\section*{Appendix: One-mode model of residual-layer levelling by stamp bending}

\subsection*{Premises}

An incompressible Newtonian liquid of viscosity $\eta$ fills the gap $0<z<h(x,t)$ between a rigid flat substrate and a smooth elastic stamp. The stamp is a Kirchhoff plate of thickness $d$, Young's modulus $E$ and Poisson ratio $\nu$, flat when unloaded and free of in-plane tension. Its bending rigidity is
\begin{equation}
D=\frac{Ed^3}{12(1-\nu^2)},
\label{eq:D}
\end{equation}
and its back carries a uniform pressure $p_0$. The gap varies along one lateral direction $x$, with mean $h_0$ and wavelength $\lambda=2\pi/k$. We take $kd\ll1$ (thin plate) and $kh_0\ll1$ (lubrication flow), set the tangential velocity to zero at both walls, and leave out inertia, gravity and surface forces. Angle brackets denote averages over one wavelength.

A volume flux $q$ per unit width then has the Poiseuille profile $v=6qz(h-z)/h^3$. With $p$ the film pressure, force balance and volume conservation read
\begin{equation}
q=-\frac{h^3}{12\eta}\,\partial_x p,\qquad \partial_t h=-\partial_x q,
\label{eq:flow}
\end{equation}
and the power dissipated per unit area is $\int_0^h\eta(\partial_z v)^2\,dz=12\eta q^2/h^3$.

\subsection*{The one-mode model}

The model restricts the stamp to a single shape,
\begin{equation}
h=h_0+a(t)\cos kx,\qquad \epsilon=a/h_0,\qquad 0<\epsilon<1,
\end{equation}
and fixes $a(t)$ by equating the loss of bending energy to the dissipation. The pressure $p_0$ does no net work, because the mean gap is constant. The bending energy per unit area is
\begin{equation}
U=\frac{D}{2}\left\langle(\partial_x^2h)^2\right\rangle=\frac{Dk^4a^2}{4}.
\end{equation}
Volume conservation, with $q=0$ on the mirror plane $x=0$, gives $q=-(\dot a/k)\sin kx$. With $\theta=kx$, integration by parts and $\langle(1+\epsilon\cos\theta)^{-1}\rangle=(1-\epsilon^2)^{-1/2}$ give
\begin{equation}
\left\langle\frac{\sin^2\theta}{(1+\epsilon\cos\theta)^3}\right\rangle
=\frac{1}{2\epsilon}\frac{d}{d\epsilon}\frac{1}{\sqrt{1-\epsilon^2}}
=\frac{1}{2(1-\epsilon^2)^{3/2}},
\end{equation}
so the mean dissipation is
\begin{equation}
W=\left\langle\frac{12\eta q^2}{h^3}\right\rangle
=\frac{6\eta\,\dot a^2}{k^2h_0^3(1-\epsilon^2)^{3/2}}.
\end{equation}
The balance $\dot U=-W$ yields
\begin{equation}
\dot\epsilon=-\Gamma\epsilon\,(1-\epsilon^2)^{3/2},\qquad
\Gamma=\frac{Dh_0^3k^6}{12\eta}.
\label{eq:model}
\end{equation}
Four powers of $k$ come from the bending energy, and two from the flux, which at given $\dot a$ is proportional to $1/k$. Separation of variables, with $\epsilon(0)=\epsilon_0$, gives the solution
\begin{equation}
\Gamma t=\Phi(\epsilon_0)-\Phi(\epsilon),\qquad
\Phi(\epsilon)=\frac{1}{\sqrt{1-\epsilon^2}}-\operatorname{artanh}\sqrt{1-\epsilon^2}.
\label{eq:solution}
\end{equation}
For small amplitude $\Phi=1+\ln(\epsilon/2)+O(\epsilon^2)$, so $\epsilon=\epsilon_0e^{-t/\tau}$ with the levelling time
\begin{equation}
\tau=\frac{1}{\Gamma}=\frac{12\eta}{Dh_0^3}\left(\frac{\lambda}{2\pi}\right)^6.
\label{eq:tau}
\end{equation}
At finite amplitude the ripple halves in the time
\begin{equation}
t_{1/2}=\tau\left[\Phi(\epsilon_0)-\Phi(\epsilon_0/2)\right].
\label{eq:half}
\end{equation}
This exceeds $\tau\ln2$, since $(1-\epsilon^2)^{3/2}<1$, and at fixed $\epsilon_0$ it is proportional to $\lambda^6$.

\subsection*{Comparison with the general statement}

For an unrestricted shape the plate equation is $p-p_0=D\,\partial_x^4h$, and Eq.~\eqref{eq:flow} becomes
\begin{equation}
\partial_t h=\frac{D}{12\eta}\,\partial_x\!\left(h^3\,\partial_x^5h\right).
\label{eq:field}
\end{equation}
Linearising about $h_0$ gives $\partial_t h=(Dh_0^3/12\eta)\,\partial_x^6h$. Each Fourier component of a small ripple therefore decays independently at the rate $Dh_0^3k^6/(12\eta)$. This is the $\Gamma$ of the model, prefactor included, because $\cos kx$ is an eigenfunction of the linearised operator.

To compare the amplitude dependence, insert $h/h_0=1+\epsilon\cos\theta+b\cos2\theta$ into Eq.~\eqref{eq:field}, with $b$ of order $\epsilon^2$. Collecting $\cos\theta$ through third order and $\cos2\theta$ through second order gives
\begin{equation}
\frac{\dot\epsilon}{\Gamma}=-\epsilon-\frac{93}{2}\epsilon b-\frac34\epsilon^3,\qquad
\frac{\dot b}{\Gamma}=-64b-3\epsilon^2.
\end{equation}
With $\epsilon\propto e^{-\Gamma t}$ at leading order, the second equation is solved by $b=-3\epsilon^2/62$ plus a transient proportional to $e^{-64\Gamma t}$. After this transient the first equation becomes
\begin{equation}
\frac{\dot\epsilon}{\Gamma}=-\epsilon+\frac32\epsilon^3,
\end{equation}
which coincides with the expansion of Eq.~\eqref{eq:model} through third order.

\subsection*{Nickel shim on a polystyrene layer}

Take a nickel shim with $d=100\,\mu$m. The compiled room-temperature elastic constants (Blaschke) are $C_{11}=248.1$~GPa, $C_{12}=154.9$~GPa and $C_{44}=124.2$~GPa. We assume that they hold during pressing and that the shim is an isotropic polycrystal, with bulk modulus $B=(C_{11}+2C_{12})/3$ and a shear modulus equal to the mean of the Voigt and Reuss averages,
\begin{equation}
G=\frac12\left[\frac{C_{11}-C_{12}+3C_{44}}{5}
+\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}\right].
\end{equation}
Then $E=9BG/(3B+G)=219$~GPa and $\nu=(3B-2G)/(6B+2G)=0.304$, and Eq.~\eqref{eq:D} gives $D=0.0201$~N\,m.

The polystyrene melt is represented by a Newtonian layer of assumed viscosity $\eta=1000$~Pa\,s and assumed mean thickness $h_0=500$~nm, so the times below belong to this model. A ripple with $\lambda=2$~mm has $kd=0.31$, $kh_0=0.0016$ and $\tau=4970$~s. Equations~\eqref{eq:tau} and \eqref{eq:half} give the following times for this and two longer ripples.

\begin{center}
\begin{tabular}{ccccc}
\hline
 & & \multicolumn{3}{c}{$t_{1/2}$ (s)}\\
$\lambda$ (mm) & $\tau$ (s) & $\epsilon_0\to0$ & $\epsilon_0=0.1$ & $\epsilon_0=0.5$\\
\hline
$2$ & $4970$ & $3450$ & $3480$ & $4320$\\
$3$ & $5.66 \times 10^{4}$ & $3.93 \times 10^{4}$ & $3.96 \times 10^{4}$ & $4.92 \times 10^{4}$\\
$4$ & $3.18 \times 10^{5}$ & $2.21 \times 10^{5}$ & $2.22 \times 10^{5}$ & $2.76 \times 10^{5}$\\
\hline
\end{tabular}
\end{center}

After a pressing time $t_p=600$~s, a small ripple of wavelength $2$~mm retains the fraction $e^{-t_p/\tau}=0.886$ of its amplitude. The wavelength whose amplitude falls by a factor $e$ in this time is
\begin{equation}
\lambda_*=2\pi\left(\frac{Dh_0^3t_p}{12\eta}\right)^{1/6}=1.41~\mathrm{mm}.
\end{equation}
Doubling $\lambda_*$ takes a pressing time 64 times as long or, at the same pressing time, a layer four times as thick.

Which ripples survive the pressing, and how much does a thicker layer help? The plot shows the fraction $e^{-t_p/\tau}$ that a small ripple retains after $t_p=600$ s against its wavelength, for the same shim and viscosity and for layers of $500$, $1000$ and $2000$ nm; at the left edge $kd=0.63$, so the thin-plate premise is only marginal there. Because $\tau\propto\lambda^6$, each curve rises steeply from almost complete levelling to almost none, and the fourfold thickness moves the crossing of $1/e$ only from $1.41$ to $2.81$ mm.

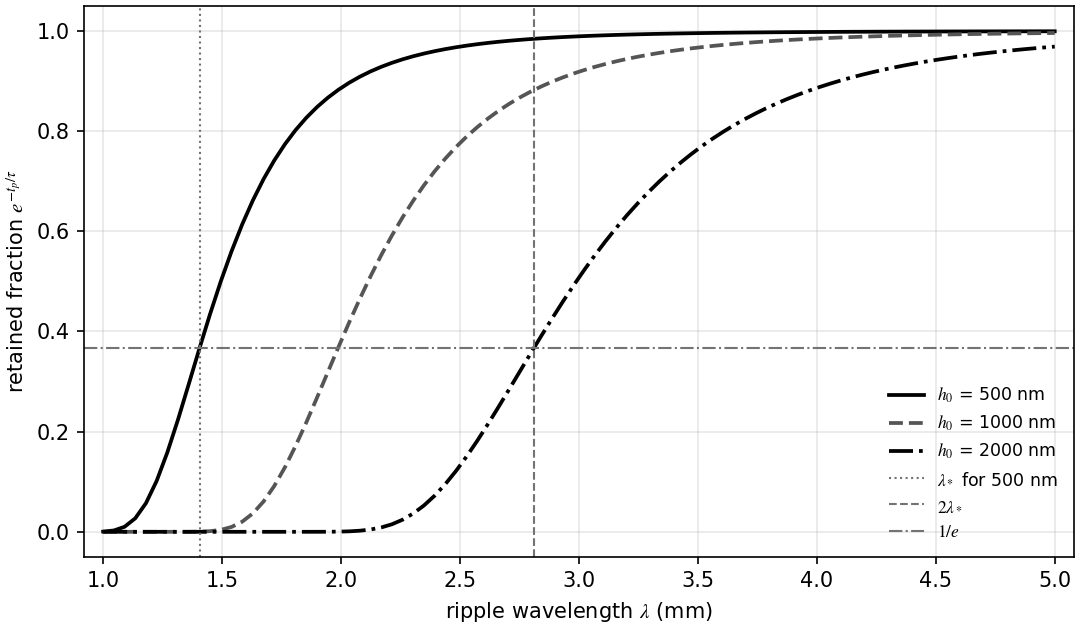

